# Appendix: Second-order Hall currents from the Berry-curvature dipole

**Conventions.** The elementary charge is $e>0$, and an electron carries $-e$. The field is uniform,
$$\mathbf E(t)=\mathrm{Re}\,[\boldsymbol{\mathcal E}\,e^{i\omega t}],$$
and $\int_k$ stands for $\int d^dk/(2\pi)^d$ in $d$ dimensions, with a sum over bands. The cell-periodic state $|u\rangle$ of a nondegenerate band defines $\mathbf A=i\langle u|\nabla_k u\rangle$ and the Berry curvature $\boldsymbol\Omega=\nabla_k\times\mathbf A$. Repeated indices are summed, and $\partial_b=\partial/\partial k_b$. The second-order current is written as
$$\mathbf j(t)=\mathrm{Re}\,[\mathbf j^{0}+\mathbf j^{2\omega}e^{2i\omega t}].$$

The premises are these: band energy $\varepsilon$ and curvature are taken at zero field, scattering enters through one constant relaxation time $\tau$, and the crystal is time-reversal symmetric. The equilibrium occupation $f_0$ depends on $\mathbf k$ through $\varepsilon$.

## Problem 1: The occupation to first order

Electrons obey $\hbar\dot{\mathbf k}=-e\mathbf E$ and the Boltzmann equation
$$\partial_t f+\dot{\mathbf k}\cdot\nabla_k f=-\frac{f-f_0}{\tau}.$$
Find the part $f_1$ of the occupation that is linear in the field, and the parity in $\mathbf k$ of the quadratic part $f_2$.

**Solution.** Insert $f=f_0+f_1+f_2+\dots$ and collect equal powers of the field:
$$(1+\tau\partial_t)f_1=\frac{e\tau}{\hbar}E_b\,\partial_b f_0,\qquad (1+\tau\partial_t)f_2=\frac{e\tau}{\hbar}E_b\,\partial_b f_1 .$$
On $e^{i\omega t}$ the operator $1+\tau\partial_t$ acts as the factor $1+i\omega\tau$. The steady solution is therefore
$$f_1=\mathrm{Re}\left[\frac{e\tau}{\hbar}\,\frac{\mathcal E_b\,\partial_b f_0}{1+i\omega\tau}\,e^{i\omega t}\right].$$
Time reversal gives $\varepsilon(-\mathbf k)=\varepsilon(\mathbf k)$ after the sum over time-reversed partners, so $f_0$ is even. One derivative makes $f_1$ odd, and two derivatives make $f_2$ even.

## Problem 2: The nonlinear susceptibility

The velocity of an electron is
$$\dot{\mathbf r}=\frac1\hbar\nabla_k\varepsilon-\dot{\mathbf k}\times\boldsymbol\Omega .$$
Find the current of second order in the field.

**Solution.** With $\dot{\mathbf k}=-e\mathbf E/\hbar$ the anomalous velocity is $(e/\hbar)\,\mathbf E\times\boldsymbol\Omega$. The current density $\mathbf j=-e\int_k f\,\dot{\mathbf r}$ then has two contributions of second order:
$$\mathbf j_{(2)}=-\frac e\hbar\int_k f_2\,\nabla_k\varepsilon+\frac{e^2}{\hbar}\int_k f_1\,\boldsymbol\Omega\times\mathbf E .$$
The first integrand is an even function times an odd one, so it integrates to zero. In the second, time reversal gives $\boldsymbol\Omega(-\mathbf k)=-\boldsymbol\Omega(\mathbf k)$. An odd $f_1$ times an odd $\boldsymbol\Omega$ is even, and time reversal lets this term survive.

Define the Berry-curvature dipole
$$D_{bd}=-\int_k(\partial_b f_0)\,\Omega_d .$$
Where $\boldsymbol\Omega$ is smooth over the Brillouin zone, integration by parts leaves no boundary term, because the zone is periodic, and
$$D_{bd}=\int_k f_0\,\partial_b\Omega_d .$$

Inserting $f_1$ gives
$$j_a(t)=-\frac{e^3\tau}{\hbar^2}\,\epsilon_{adc}D_{bd}\;\mathrm{Re}\left[\frac{\mathcal E_b e^{i\omega t}}{1+i\omega\tau}\right]\mathrm{Re}\left[\mathcal E_c e^{i\omega t}\right].$$
For complex amplitudes $X$ and $Y$,
$$\mathrm{Re}[Xe^{i\omega t}]\,\mathrm{Re}[Ye^{i\omega t}]=\tfrac12\mathrm{Re}[XY^*+XYe^{2i\omega t}].$$
Hence one tensor governs both currents:
$$j^0_a=\mathrm{Re}[\chi_{abc}\mathcal E_b\mathcal E_c^*],\qquad j^{2\omega}_a=\chi_{abc}\mathcal E_b\mathcal E_c,$$
$$\boxed{\chi_{abc}=-\epsilon_{adc}\,\frac{e^3\tau}{2\hbar^2(1+i\omega\tau)}\,D_{bd}}$$
Index $b$ belongs to the field that displaces the occupation, and index $c$ to the field in the anomalous velocity. The order matters for $\mathbf j^0$, where the second field is conjugated.

## Problem 3: Vector form and frequency limits

Write the currents in vector form and find how they depend on $\tau$ for $\omega\tau\ll1$ and $\omega\tau\gg1$.

**Solution.** Let
$$C=\frac{e^3\tau}{2\hbar^2(1+i\omega\tau)},\qquad (D^{T}\boldsymbol{\mathcal E})_d=D_{bd}\mathcal E_b .$$
Then $\epsilon_{adc}$ forms a cross product:
$$\mathbf j^{2\omega}=-C\,(D^{T}\boldsymbol{\mathcal E})\times\boldsymbol{\mathcal E},\qquad \mathbf j^{0}=-\mathrm{Re}\left[C\,(D^{T}\boldsymbol{\mathcal E})\times\boldsymbol{\mathcal E}^*\right].$$
The first result satisfies $\mathbf j^{2\omega}\cdot\boldsymbol{\mathcal E}=0$, which is the Hall character of the response.

The real and imaginary parts of $C$ are
$$\mathrm{Re}\,C=\frac{e^3\tau}{2\hbar^2(1+\omega^2\tau^2)},\qquad \mathrm{Im}\,C=-\frac{e^3\omega\tau^2}{2\hbar^2(1+\omega^2\tau^2)} .$$

- For $\omega\tau\ll1$, $C\to e^3\tau/(2\hbar^2)$, which is proportional to $\tau$.
- For $\omega\tau\gg1$, $C\to -ie^3/(2\hbar^2\omega)$. The leading term does not contain $\tau$.

Linear polarization allows a real $\boldsymbol{\mathcal E}$, so its rectified current contains $\mathrm{Re}\,C$ alone. At $\omega\tau\gg1$ that current falls as $1/(\omega^2\tau)$. The $\tau$-independent limit thus belongs to the second harmonic and to the part of the rectified current that contains $\mathrm{Im}\,C$.

## Problem 4: What symmetry permits

Find the allowed dipole (a) with inversion symmetry, (b) in a two-dimensional crystal, and (c) in a three-dimensional crystal of point group $D_3$ with its threefold axis along $z$ and a twofold axis along $x$.

**Solution.** The curvature is an axial vector. For a symmetry operation with orthogonal matrix $R$,
$$\boldsymbol\Omega(R\mathbf k)=(\det R)\,R\,\boldsymbol\Omega(\mathbf k),\qquad D=(\det R)\,R\,D\,R^{T}.$$

(a) Inversion has $R=-1$ and $\det R=-1$ in three dimensions, so $D=-D=0$.

(b) In the plane the curvature has one component $\Omega_z$, and $D_b=-\int_k(\partial_bf_0)\Omega_z$ is a two-component object with $\mathbf D=(\det R)R\mathbf D$, where $R$ is now a $2\times2$ matrix.

- A rotation by $2\pi/n$ with $n\ge2$ leaves no nonzero vector of the plane unchanged, so it forces $\mathbf D=0$.
- A mirror line has $\det R=-1$. It reverses the component of $\mathbf D$ along the line and keeps the component normal to it, so $\mathbf D$ is normal to the line.
- Two different mirror lines combine to a rotation, which again gives $\mathbf D=0$.

A nonzero dipole in two dimensions therefore requires a planar point group with at most one mirror line and no rotation.

(c) All operations of $D_3$ have $\det R=1$. Invariance under the threefold rotation leaves
$$D=\begin{pmatrix}D_1&D_2&0\\-D_2&D_1&0\\0&0&D_3\end{pmatrix}.$$
The twofold rotation $\mathrm{diag}(1,-1,-1)$ reverses $D_2$, so $D_2=0$. Two numbers remain, $D_1$ and $D_3$.

## Problem 5: Hole pockets and the trace

In the crystal of Problem 4(c), one band holds holes in small pockets, and every other band is full or empty. The curvature is smooth inside the pockets. Express $D$ through the holes, and find the currents for linear and circular polarization.

**Solution.** Full and empty bands have $\nabla_kf_0=0$ and drop out. With the hole occupation $h=1-f_0$, which vanishes outside the pockets, integration by parts gives
$$D_{bd}=\int_k(\partial_bh)\,\Omega_d=-\int_k h\,\partial_b\Omega_d .$$
The trace contains $\nabla_k\cdot\boldsymbol\Omega=\nabla_k\cdot(\nabla_k\times\mathbf A)=0$, so $2D_1+D_3=0$. One number $\mathcal D=D_{zz}$ is left:
$$D=\mathcal D\;\mathrm{diag}\left(-\tfrac12,-\tfrac12,1\right),\qquad D\boldsymbol{\mathcal E}=-\tfrac12\mathcal D\,\boldsymbol{\mathcal E}+\tfrac32\mathcal D\,\mathcal E_z\hat{\mathbf z}.$$

*Linear polarization.* Take $\boldsymbol{\mathcal E}=E_0(\sin\theta,0,\cos\theta)$. Then $(D\boldsymbol{\mathcal E})\times\boldsymbol{\mathcal E}=\frac32\mathcal D\,\mathcal E_z\,\hat{\mathbf z}\times\boldsymbol{\mathcal E}$ points along $y$, and
$$j^{2\omega}_y=-\tfrac34\,C\,\mathcal D E_0^2\sin2\theta,\qquad j^{0}_y=-\tfrac34\,(\mathrm{Re}\,C)\,\mathcal D E_0^2\sin2\theta .$$
Both vanish for a field along or normal to the threefold axis and are largest in magnitude at $\theta=\pi/4$.

*Circular polarization.* Take $\boldsymbol{\mathcal E}=E_0(1,is,0)/\sqrt2$ with $s=\pm1$. For $s=1$ the field turns from $x$ towards $-y$. Here $\boldsymbol{\mathcal E}\times\boldsymbol{\mathcal E}^*=-isE_0^2\hat{\mathbf z}$, and
$$j^0_z=\frac s2(\mathrm{Im}\,C)\,\mathcal D E_0^2=-s\,\frac{e^3\omega\tau^2}{4\hbar^2(1+\omega^2\tau^2)}\,\mathcal D E_0^2 .$$
The second harmonic vanishes, because $\mathcal E_z=0$. The rectified current runs along the threefold axis, reverses with the sense of rotation, and tends to $-s\,e^3\mathcal DE_0^2/(4\hbar^2\omega)$ for $\omega\tau\gg1$.

## Problem 6: The dipole of a chiral valence-band edge

A model valley has its valence-band maximum on a threefold axis. With $\mathbf k$ measured from the maximum, the valence band and one conduction band are described by
$$H=s_0(\mathbf k)+\begin{pmatrix}d_z&P(k_x-ik_y)\\P(k_x+ik_y)&-d_z\end{pmatrix},\qquad d_z=\tfrac12(\Delta+\lambda k_z),$$
with $\Delta,P,\lambda>0$. The scalar $s_0$ is chosen so that the hole pocket is a sphere of radius $k_F<\Delta/\lambda$ at zero temperature. The other valleys are images of this one under the twofold rotation and time reversal, $g$ valleys in all. Find $\mathcal D$ for total hole density $p$.

**Solution.** Let $|d|=\sqrt{d_z^2+P^2k_\perp^2}$ with $k_\perp^2=k_x^2+k_y^2$, let $\cos\vartheta=d_z/|d|$, and let $\varphi$ be the azimuth of $\mathbf k$. The lower state is
$$|u\rangle=\begin{pmatrix}-\sin(\vartheta/2)\,e^{-i\varphi}\\ \cos(\vartheta/2)\end{pmatrix},$$
which gives
$$\mathbf A=\sin^2(\vartheta/2)\,\nabla_k\varphi,\qquad \boldsymbol\Omega=-\tfrac12\nabla_k(\cos\vartheta)\times\nabla_k\varphi .$$
The two derivatives needed are
$$\frac{\partial\cos\vartheta}{\partial k_\perp}=-\frac{d_zP^2k_\perp}{|d|^3},\qquad \frac{\partial\cos\vartheta}{\partial k_z}=\frac{\lambda P^2k_\perp^2}{2|d|^3}.$$
With $\nabla_k\varphi=\hat{\boldsymbol\varphi}/k_\perp$ they yield
$$\boldsymbol\Omega=\frac{P^2}{4|d|^3}\,(\lambda k_x,\;\lambda k_y,\;\Delta+\lambda k_z).$$
At the band edge $|d|=\Delta/2$, and the gradient of the curvature is
$$\partial_b\Omega_d\Big|_{0}=\frac{2P^2\lambda}{\Delta^3}\,\mathrm{diag}(1,1,-2).$$
It is traceless, as Problem 5 requires.

The twofold rotation leaves this diagonal tensor unchanged. Time reversal maps $\boldsymbol\Omega(\mathbf k)$ to $-\boldsymbol\Omega(-\mathbf k)$, whose gradient at the band edge is the same. All valleys therefore add. If the gradient is taken constant across the pocket, $\mathcal D=-p\,\partial_z\Omega_z$ becomes
$$\mathcal D_0=\frac{4P^2\lambda\,p}{\Delta^3}.$$

For the full pocket, Gauss's theorem turns the volume integral of $\partial_z\Omega_z$ into a surface integral. Each valley holds $p/g=k_F^3/(6\pi^2)$. With $\alpha=\lambda k_F/\Delta$, $\beta=2Pk_F/\Delta$ and $\mu=k_z/k_F$ on the surface,
$$\mathcal D=r\,\mathcal D_0,\qquad r=-\frac{3}{4\alpha}\int_{-1}^{1}\frac{\mu(1+\alpha\mu)\,d\mu}{\left[(1+\alpha\mu)^2+\beta^2(1-\mu^2)\right]^{3/2}} .$$
Expanding the integrand for small $\alpha$ and $\beta$ gives $r\to1$. The mirror-image crystal has $\lambda\to-\lambda$ and hence $\mathcal D\to-\mathcal D$, so the sign of the dipole records the handedness.

## Problem 7: A model of hole-doped trigonal Te at terahertz frequency

Hole-doped trigonal Te is represented by the model of Problem 6 with assumed point group $D_3$. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| total hole density $p$ | 10¹⁷ cm$^{-3}$ |
| number of valleys $g$ | 4 |
| gap $\Delta$ | 0.3 eV |
| interband coupling $P$ | 3 eV Å |
| gap slope $\lambda$ | 1 eV Å |
| relaxation time $\tau$ | 0.2 ps |

The field amplitude inside the crystal is $E_0=$ 0.1 kV/cm. Find the dipole and the currents at 0.5, 1 and 5 THz. The values are those of the model.

**Solution.** The pocket radius is
$$k_F=(6\pi^2p/g)^{1/3},$$
which equals 0.114 nm$^{-1}$. This gives $\alpha=$ 0.0380 and $\beta=$ 0.228, so the pocket lies inside the region $k_F<\Delta/\lambda$. The constant-gradient dipole is $\mathcal D_0=$ 1.33 × 10⁻⁴, the pocket factor is $r=$ 0.942, and the dipole is
$$\mathcal D=r\,\mathcal D_0,$$
that is, 1.26 × 10⁻⁴. In three dimensions it is a pure number.

Two premises can be checked. The momentum shift $eE_0\tau/\hbar$, which bounds the shift at every frequency, is 0.0267 of $k_F$, so the expansion in the field has a small parameter. The interband splitting in the pocket is at least $\Delta-\lambda k_F=$ 289 meV, and the largest photon energy is 20.7 meV, which is smaller.

All currents scale with $J=e^3\tau\mathcal DE_0^2/\hbar^2=$ 929 A/m$^2$. With $x=\omega\tau$, the results of Problem 5 at $\theta=\pi/4$ and at $s=1$ read
$$|j_y^{2\omega}|=\frac{3J}{8\sqrt{1+x^2}},\qquad j_y^0=-\frac{3J}{8(1+x^2)},\qquad j_z^0=-\frac{Jx}{4(1+x^2)} .$$

| Frequency (THz) | $\omega\tau$ | $\lvert j_y^{2\omega}\rvert$, linear (A/m$^2$) | $j_y^0$, linear (A/m$^2$) | $j_z^0$, circular (A/m$^2$) |
|---|---|---|---|---|
| 0.5 | 0.628 | 295 | −250 | −105 |
| 1 | 1.26 | 217 | −135 | −113 |
| 5 | 6.28 | 54.8 | −8.61 | −36.1 |

The role of $\tau$ follows from the same formulas. At fixed $\omega$ and $\mathcal D$, doubling $\tau$ multiplies the magnitude of the circular current by $4(1+x^2)/(1+4x^2)$. This is an increase of 116 percent at 0.5 THz and of 1.89 percent at 5 THz. The linear rectified current is multiplied by $2(1+x^2)/(1+4x^2)$, which equals 0.509 at 5 THz. At the highest frequency the circular current has thus nearly reached its $\tau$-independent limit $-e^3\mathcal DE_0^2/(4\hbar^2\omega)$, of which it attains the fraction $x^2/(1+x^2)=$ 0.975. Reversing either the sense of rotation or the handedness of the crystal reverses this current, and reversing both restores it.

The dependence on $\tau$ at fixed $\omega$ and $\mathcal D$ is plotted for the three current magnitudes at 1 THz, with $E_0=$ 0.1 kV/cm, $\theta=\pi/4$ for linear and $s=1$ for circular polarization, and the other parameters of the model unchanged. Beyond $\omega\tau=1$ the second harmonic and the circular rectified current level off, while the linear rectified current passes its maximum there and falls.

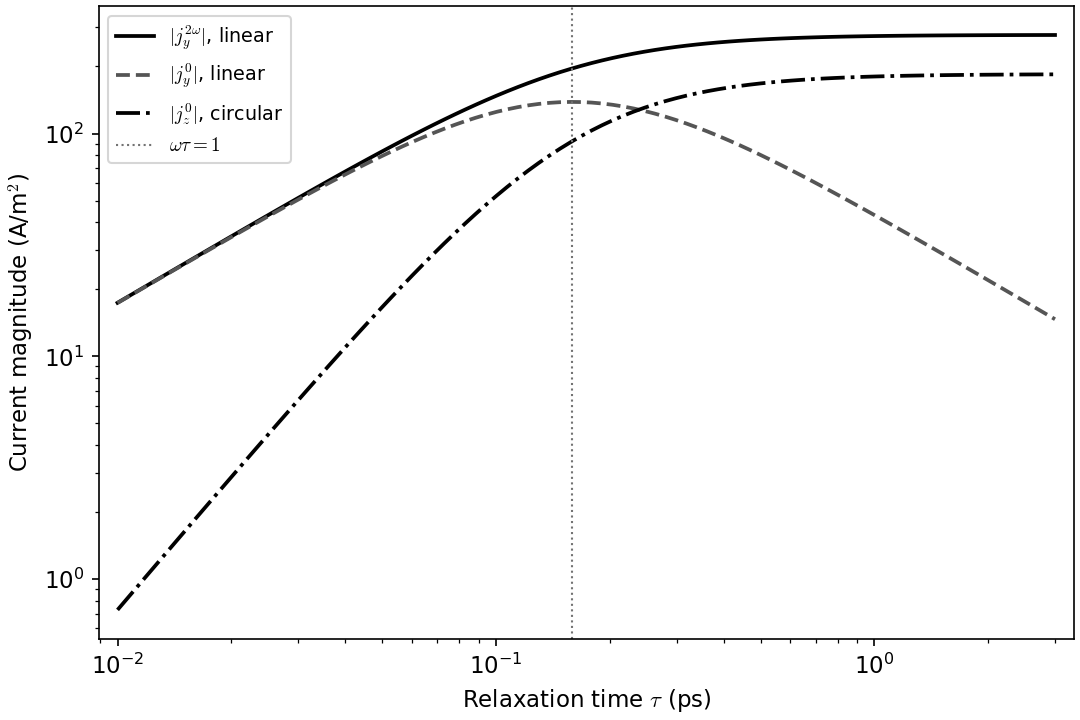

